Gas depletion by knock-out in front of a sputtering target

A fast flux of sputtered atoms crosses a thin gas zone and knocks gas atoms out of it, while fresh gas flows in from the surroundings. Five problems lead to the steady gas density in the zone. Cover the text below each "Predict" line, answer, then read on.

Premises and symbols

The zone is a slab of thickness L on the target face. Its open face has area A, so its volume is V = AL.
G is the number of sputtered atoms that leave the target per unit area and time. They travel along the normal, so fast that the gas atoms count as resting.
σ is the cross section for a knock-out collision. Each such collision removes one gas atom from the zone for good and takes the sputtered atom out of the fast flux. Removed atoms cause no further collisions.
n is the uniform gas density in the zone, and n₀ is the fixed density outside. Both gases are Maxwellian at temperature T, with atomic mass m and mean speed v.
Gas is exchanged through A by free molecular flow. The target returns every gas atom that strikes it, and the net flow through the slab edges is zero.

PROBLEM 1. How fast does gas cross an open face?

Find the number of gas atoms that cross unit area from one side per unit time, in terms of n and v.

Predict: half of the atoms move towards the face. Is the flux therefore nv/2?

Solution. No. The flux contains the velocity component u along the normal, which is smaller than the speed for every oblique atom. Put a = √(kT/m), with k the Boltzmann constant. The component u has the distribution

f(u) = exp(−u²/2a²) / (a√(2π)).

Atoms with u > 0 cross the face, so the one-way flux is

n ∫₀^∞ u f(u) du = n a/√(2π).

The mean speed follows from the distribution of the speed c:

v = ∫₀^∞ c · 4πc² exp(−c²/2a²) / (a√(2π))³ dc = a√(8/π) = √(8kT/(πm)).

Dividing the two results gives (a/√(2π))/v = 1/4. The one-way flux is

J = nv/4.

PROBLEM 2. How many gas atoms does the fast flux remove?

Find the removal rate in the slab, first for any thickness and then for a thin zone.

Predict: does the fast flux have the same strength at the far side of the slab as at the target?

Solution. No, because each collision takes one atom out of it. On a path ds a fast atom collides with probability nσ ds. The flux that has not yet collided at distance s is therefore G exp(−nσs). The collisions per unit area and time add up to

∫₀^L G nσ exp(−nσs) ds = G(1 − exp(−w)), with w = nσL.

For w → 0 the bracket tends to w. The thin-zone removal rate of the whole slab is then

A · G · nσL = GσnV.

The error of this step can be bounded. Since exp(−s) ≤ 1 for s ≥ 0, integration from 0 to w gives 1 − exp(−w) ≤ w. Integrating this inequality once more gives

w − (1 − exp(−w)) ≤ w²/2.

The thin-zone rate thus overcounts the collisions, by at most the fraction w/2 of its own value.

PROBLEM 3. Where does the density settle?

Balance gain and loss in the thin zone and solve for n/n₀.

Predict: how many terms does the balance need?

Solution. It needs three. Gas enters from outside at the rate An₀v/4, leaves thermally at the rate Anv/4, and is knocked out at the rate GσnV. In the steady state

An₀v/4 = Anv/4 + GσnV.

Division by Av/4 gives n₀ = n(1 + 4GσV/(Av)), hence

n/n₀ = 1/(1 + β), with β = 4GσV/(Av).

If the thermal outflow is forgotten, the balance gives n/n₀ = 1/β. That exceeds 1 for β < 1, and grows without limit as G → 0. With the outflow included, G → 0 gives n = n₀.

The missing fraction is 1 − n/n₀ = β/(1 + β). The density is halved at β = 1, which means a flux G½ = Av/(4σV).

Predict: the outside density n₀ is doubled at fixed T. What happens to n/n₀?

It stays the same. All three rates are linear in the gas densities, so n₀ does not appear in β.

PROBLEM 4. How quickly is the steady state reached?

At t = 0 the zone holds density n₀, and the flux G is switched on throughout it. Find n(t), with n kept uniform in the zone.

Predict: does knock-out make the approach to the steady state slower or faster than thermal exchange alone?

Solution. Divide the rates of Problem 3 by V = AL:

dn/dt = (v/4L)(n₀ − n) − Gσn.

The right side falls linearly with n, with slope −(v/4L + Gσ), and vanishes at the steady density nₛ = n₀/(1 + β). With n(0) = n₀ the solution is

n(t) = nₛ + (n₀ − nₛ) exp(−t/τ), 1/τ = v/4L + Gσ.

The two rates add, so knock-out makes the approach faster. Since β = Gσ/(v/4L), the time constant can also be written

τ = (4L/v)/(1 + β).

Half of the density drop is complete at t = τ ln 2.

PROBLEM 5. Titanium flux in argon

A Ti flux of G = 5 × 10²¹ m⁻² s⁻¹ crosses argon with V/A = L = 10 mm. Take an assumed gas temperature of 300 K and an assumed knock-out cross section of 0.2 nm². The Ar mass is 39.95 amu. Find the steady density ratio and the time constant. Then test the thin-zone step at an assumed outside pressure of 0.1 Pa.

Predict: which mass belongs in v, that of Ti or that of Ar?

Solution. The speed v describes the refilling gas, so the Ar mass belongs there.

Step 1, mean speed:
v = √(8kT/(πm)) = 399 m/s.

Step 2, knock-out rate per gas atom:
Gσ = 1000 s⁻¹.

Step 3, thermal exchange rate per gas atom:
v/4L = 9970 s⁻¹.

Step 4, their ratio:
β = Gσ/(v/4L) = 0.100.

Predict: β is below 1. Is more or less than half of the gas left?

More than half is left, because 1/(1 + β) > 1/2 for β < 1:

n/n₀ = 1/(1 + β) = 0.909.

The missing fraction is 9.12 percent. Halving the density would take a flux of G½ = 4.98 × 10²² m⁻² s⁻¹, which is 9.97 times the given one.

G runs along the logarithmic axis of the plot, which shows the thin-zone ratio n/n₀ in argon for fixed T = 300 K, L = 10 mm and σ = 0.2 nm². At the given flux the curve has only begun to fall; it passes one half at G½ and approaches zero at much larger fluxes.

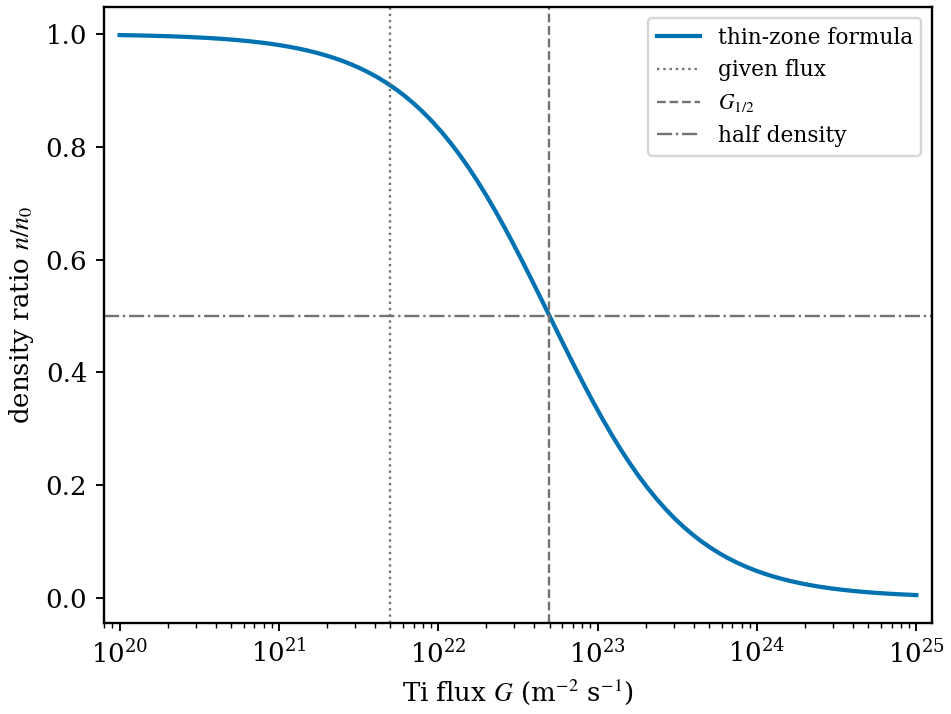

Step 5, time constant:
τ = 0.0912 ms, and half of the drop is complete after 0.0632 ms.

Step 6, test of the thin-zone step. The ideal gas law gives n₀ = p/(kT) = 2.41 × 10¹⁹ m⁻³. At the thin-zone density, w = nσL = 0.0439. By the bound of Problem 2, the removal rate is overcounted by at most 2.19 percent of its value.

Predict: if the weakening of the Ti flux is included, does the calculated gas density rise or fall?

It rises. Put z = n/n₀ and w₀ = n₀σL = 0.0483. With the removal rate for any thickness, the balance reads

1 − z = (β/w₀)(1 − exp(−w₀z)).

Since 1 − exp(−w₀z) ≤ w₀z, it follows that 1 − z ≤ βz, and so z ≥ 1/(1 + β). The numerical root is z = 0.9106, against 0.9088 from the thin-zone formula.

Result. Under the stated premises, the thin-zone density is

n/n₀ = 1/(1 + 4GσV/(Av)),

and the model with the assumed temperature and cross section gives n/n₀ = 0.909 for the Ti flux in argon.